# The permeation time lag when part of the oxidant is held in the oxide

## The problem and the claim

A species dissolves in a plate that fills $0<x<L$. It exists in two forms:

- a mobile form of concentration $c(x,t)$, which diffuses with a constant diffusivity $D$;
- an immobile form of concentration $s(x,t)$, which stays where it was captured until it is released.

Capture and release are fast, so the two forms are in local equilibrium at every point and time:

$$s=Kc .$$

The ratio $K\ge 0$ is constant. Both concentrations count the species per unit volume of plate.

The plate starts empty. From $t=0$ the mobile concentration just inside the upstream face $x=0$ is held at $C_0$, and at the downstream face $x=L$ it is held at zero. Note the convention: $C_0$ counts the mobile form alone. The total concentration at the upstream face is $(1+K)C_0$.

The flux is $J=-D\,\partial c/\partial x$, positive towards larger $x$. The amount that has left the downstream face per unit area is

$$Q(t)=\int_0^t J(L,t')\,dt' .$$

At late times $Q$ approaches a straight line. The **time lag** $\theta$ is the time at which that line, extended backwards, crosses $Q=0$. The claim is

$$Q(t)\;\to\;J_\infty\,(t-\theta),\qquad J_\infty=\frac{DC_0}{L},\qquad \theta=\frac{(1+K)L^2}{6D}.$$

**Stop and predict.** Why does $K$ appear in $\theta$ but not in $J_\infty$?

In the steady state the immobile population no longer changes, so it neither takes up nor gives back anything. The mobile profile is then the straight line

$$c_\infty(x)=C_0\left(1-\frac{x}{L}\right),$$

and its flux is $DC_0/L$. Before that state is reached, the immobile population has to be filled, and this takes time.

### Numbers for a model plate

Take O$_2$ entering a model silica plate of thickness 1 mm at 1000 °C, with $K=0$: all the dissolved oxidant is mobile. For this temperature the model uses an assumed diffusivity of 5 × 10⁻⁹ cm²/s and an assumed upstream concentration of 5 × 10¹⁶ molecules per cm³. Then

- the steady flux is 2.50 × 10⁹ molecules per cm² per second;
- the time lag is 3.33 × 10⁵ s, or 3.86 days.

**Stop and predict.** Keep $D$ and $C_0$, but let the plate hold immobile oxidant at an assumed ratio $K=$ 3. What happens to the two numbers?

The flux stays the same. The lag is multiplied by $1+K$ and becomes 1.33 × 10⁶ s, or 15.4 days.

## The balance that both routes start from

Only the mobile form carries flux, but both forms store material. Conservation of the species therefore reads

$$\frac{\partial (c+s)}{\partial t}=D\,\frac{\partial^2 c}{\partial x^2}. \tag{1}$$

With $s=Kc$ this becomes

$$(1+K)\frac{\partial c}{\partial t}=D\,\frac{\partial^2 c}{\partial x^2}. \tag{2}$$

Dividing by $1+K$ gives a diffusion equation with the effective diffusivity

$$D_e=\frac{D}{1+K}.$$

**Stop and predict.** Which diffusivity belongs in the flux, $D$ or $D_e$?

It is $D$. The effective value governs how quickly the profile of $c$ changes, while the flux is still $-D\,\partial c/\partial x$. Keeping the two apart is what puts $K$ in the right place below.

"Initially empty" means that $\int_0^L c^2\,dx\to0$ as $t\to0$ from above. This wording allows for the jump at the corner $x=0$, $t=0$, where the concentration is switched from zero to $C_0$.

## Route 1: solve for the whole time course

### Step 1. Remove the steady profile

Write $c=c_\infty+u$. The steady profile satisfies equation (2) and both boundary conditions, so the remainder obeys

$$\frac{\partial u}{\partial t}=D_e\frac{\partial^2u}{\partial x^2},\qquad u(0,t)=u(L,t)=0,\qquad u(x,0)=-C_0\left(1-\frac{x}{L}\right).$$

**Stop and predict.** Which functions of $x$ vanish at both faces and keep their shape under two differentiations?

They are $\sin(n\pi x/L)$ with $n=1,2,3,\dots$ Two differentiations multiply each by $-n^2\pi^2/L^2$, so its amplitude decays as $e^{-n^2\pi^2D_et/L^2}$.

### Step 2. Fit the initial state

The sine functions form a complete orthogonal set on $0<x<L$. The initial amplitude of mode $n$ is

$$b_n=-\frac{2C_0}{L}\int_0^L\left(1-\frac{x}{L}\right)\sin\frac{n\pi x}{L}\,dx .$$

Integrate by parts, with $-\frac{L}{n\pi}\cos\frac{n\pi x}{L}$ as the antiderivative of the sine. The boundary term gives $L/(n\pi)$. The remaining integral is proportional to $\int_0^L\cos(n\pi x/L)\,dx=0$. Hence $b_n=-2C_0/(n\pi)$ and

$$c(x,t)=C_0\left(1-\frac{x}{L}\right)-\frac{2C_0}{\pi}\sum_{n=1}^{\infty}\frac1n\sin\frac{n\pi x}{L}\;e^{-n^2\pi^2D_et/L^2}. \tag{3}$$

### Step 3. Find the downstream flux

For $t\ge\varepsilon>0$ the exponentials make the series and its derivatives converge uniformly, so it may be differentiated term by term. At $x=L$ the derivative of the sine is $(n\pi/L)(-1)^n$. Multiplying by $-D$ gives

$$J(L,t)=\frac{DC_0}{L}\left[1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\pi^2D_et/L^2}\right]. \tag{4}$$

The prefactor contains $D$ and the exponents contain $D_e$.

### Step 4. Integrate over time

Integrate from $\varepsilon$ to $t$ and let $\varepsilon\to0$. The integrated terms are bounded by a constant times $1/n^2$, so the limit may be taken term by term:

$$Q(t)=\frac{DC_0}{L}\left[t+\frac{2L^2}{\pi^2D_e}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}\left(1-e^{-n^2\pi^2D_et/L^2}\right)\right].$$

**Stop and predict.** Which part of the bracket survives at late times?

The exponentials vanish, leaving $t$ and a constant. That constant needs the sum

$$\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}=-\frac{\pi^2}{12}.$$

It follows from $\sum 1/n^2=\pi^2/6$. The even terms add up to one quarter of that sum, or $\pi^2/24$, and the odd terms to $\pi^2/8$. Even minus odd is $-\pi^2/12$. The constant is therefore

$$\frac{2L^2}{\pi^2D_e}\left(-\frac{\pi^2}{12}\right)=-\frac{L^2}{6D_e}=-\frac{(1+K)L^2}{6D}=-\theta .$$

This proves the claim.

### What the transient adds

Route 1 also tells how $Q$ approaches its line. Since $\pi^2D_e/L^2=\pi^2/(6\theta)$, the excess over the line is

$$Q(t)-J_\infty(t-\theta)=-\frac{12}{\pi^2}J_\infty\theta\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}e^{-n^2\pi^2t/(6\theta)}. \tag{5}$$

With the minus sign in front, the terms alternate in sign, start positive and decrease in size. The excess is therefore positive and smaller than its first term. The curve approaches its line from above.

**Stop and predict.** Is the downstream flux still zero at $t=\theta$?

No: it has already passed half of its steady value. Equations (4) and (5) give these values for every $K$:

| $t/\theta$ | $J(L,t)/J_\infty$ | excess of $Q$ over the line, divided by $J_\infty\theta$ |
|---|---|---|
| 1 | 0.617 | 0.234 |
| 2 | 0.925 | 0.0453 |
| 3 | 0.986 | 0.00874 |

The lag is an intercept, not the moment at which the first molecule arrives.

Time $t$ runs along the horizontal axis of the plot, which shows $Q$ and its late-time line for the model plate with $K=0$ and $K=$ 3, at fixed $L=$ 1 mm, $D=$ 5 × 10⁻⁹ cm²/s and $C_0=$ 5 × 10¹⁶ molecules per cm³. Both lines have the same slope, but they cross $Q=0$ at 3.86 and 15.4 days. Each curve approaches its line from above and has already left zero visibly at its own $\theta$.

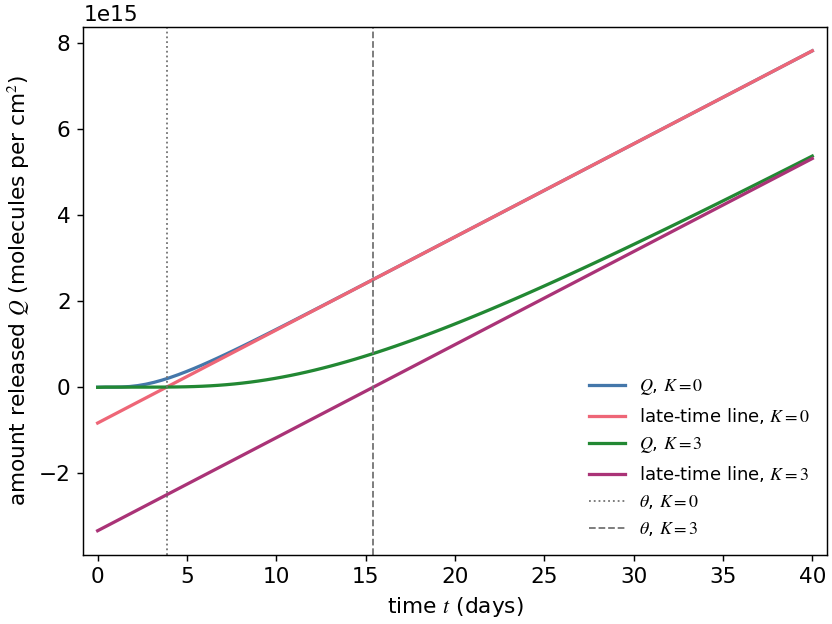

## Route 2: weigh the balance and never solve it

This route needs no time-dependent profile. It turns the balance into a statement about $Q$ by means of a weight.

### Step 1. Choose the weight

Multiply equation (2) by a function of $x$ and integrate across the plate. The flux at $x=L$ should survive, and the unknown flux at $x=0$ should drop out.

**Stop and predict.** What is the simplest weight that does this?

The weight $x$ vanishes at the upstream face and equals $L$ at the downstream face. Its second derivative is zero, so no integral over the unknown profile remains on the diffusion side.

### Step 2. Integrate by parts

For $t>0$,

$$D\int_0^L x\,\frac{\partial^2c}{\partial x^2}\,dx
=DL\left.\frac{\partial c}{\partial x}\right|_{x=L}-D\,[c(L,t)-c(0,t)]
=-L\,J(L,t)+DC_0 .$$

Define the weighted content $M(t)=\int_0^L x\,c(x,t)\,dx$. The weighted balance is then $(1+K)\,dM/dt=DC_0-LJ(L,t)$, or

$$J(L,t)=\frac{DC_0}{L}-\frac{1+K}{L}\frac{dM}{dt}. \tag{6}$$

### Step 3. Integrate over time

The Cauchy–Schwarz inequality gives $|M|\le\sqrt{L^3/3}\,\left(\int_0^L c^2dx\right)^{1/2}$. The plate starts empty, so $M\to0$ as $t\to0$. Integrating equation (6) from the start gives

$$Q(t)=\frac{DC_0}{L}\,t-\frac{1+K}{L}\,M(t). \tag{7}$$

This holds at every $t>0$, not just at late times.

**Stop and predict.** What single piece of information about the profile is still missing?

It is the final value of $M$.

### Step 4. Show that the steady profile is reached

Let $u=c-c_\infty$, which vanishes at both faces. Multiply its diffusion equation by $2u$ and integrate by parts:

$$\frac{d}{dt}\int_0^L u^2dx=-2D_e\int_0^L\left(\frac{\partial u}{\partial x}\right)^2dx\le-\frac{2\pi^2D_e}{L^2}\int_0^Lu^2dx .$$

The last step is Wirtinger's inequality for functions that vanish at both ends. So $\int u^2dx$ decays at least exponentially. By the same Cauchy–Schwarz bound, $M$ tends to its steady value:

$$M(\infty)=C_0\int_0^L x\left(1-\frac{x}{L}\right)dx=C_0\left(\frac{L^2}{2}-\frac{L^2}{3}\right)=\frac{C_0L^2}{6}.$$

### Step 5. Read off the lag

Put this into equation (7):

$$Q(t)\to\frac{DC_0}{L}t-\frac{(1+K)C_0L}{6}=\frac{DC_0}{L}\left[t-\frac{(1+K)L^2}{6D}\right].$$

This is the claim again. The factor $1/6$ now comes from a polynomial integral instead of an infinite sum.

**Stop and predict.** Suppose $L$, $\theta$ and $J_\infty$ have been measured, and $K$ is unknown. What does $L^2/(6\theta)$ give?

It gives $D_e=D/(1+K)$, not $D$. Dividing $J_\infty L=DC_0$ by this value gives $(1+K)C_0$, the total concentration at the upstream face. These three quantities therefore fix $D_e$ and the total concentration, but do not separate $D$, $K$ and $C_0$. For the model plate with $K=$ 3, the lag would return 1.25 × 10⁻⁹ cm²/s. With $K=0$ it returns the assumed $D$ itself.

## What each route assumes

**Both routes** assume one-dimensional transport, constant $D$ and $K$, an initially empty plate, a fixed mobile concentration $C_0$ upstream and zero downstream. No species is created or permanently lost inside the plate.

**Route 1** also uses $s=Kc$ throughout the transient, because that relation turns the balance into a single diffusion equation. It relies on the completeness of the sine functions. In return it gives the full time course, equations (3) to (5).

**Route 2** as written uses $s=Kc$ in equation (2), but its lag needs less.

**Stop and predict.** If capture and release take a finite time, does the lag change?

Replace local equilibrium by the linear rate law

$$\frac{\partial s}{\partial t}=r\,(Kc-s),\qquad r>0,\quad K>0,$$

with $s=0$ at the start. Weighting equation (1) by $x$ gives

$$Q(t)=\frac{DC_0}{L}t-\frac1L\int_0^Lx\,(c+s)\,dx .$$

The steady state has $s=Kc_\infty$, so the integral has the same final value as before, provided that this state is reached. To show that it is, let $u=c-c_\infty$ and $v=s-Kc_\infty$. Equation (1) and the rate law give

$$\frac{d}{dt}\,\frac12\int_0^L\left(u^2+\frac{v^2}{K}\right)dx=-D\int_0^L\left(\frac{\partial u}{\partial x}\right)^2dx-\frac rK\int_0^L(Ku-v)^2dx .$$

By Wirtinger's inequality the right side is at most

$$-\int_0^L\left[\frac{\pi^2D}{L^2}u^2+\frac rK(Ku-v)^2\right]dx .$$

The bracket is a positive definite quadratic form in $u$ and $v$, so both deviations decay exponentially in mean square. The lag is again $(1+K)L^2/(6D)$, whatever the value of $r$.

Fast exchange is thus a premise of the time course in Route 1. For the lag, Route 2 needs conservation, the stated boundary and initial conditions, and an approach to the equilibrated steady state.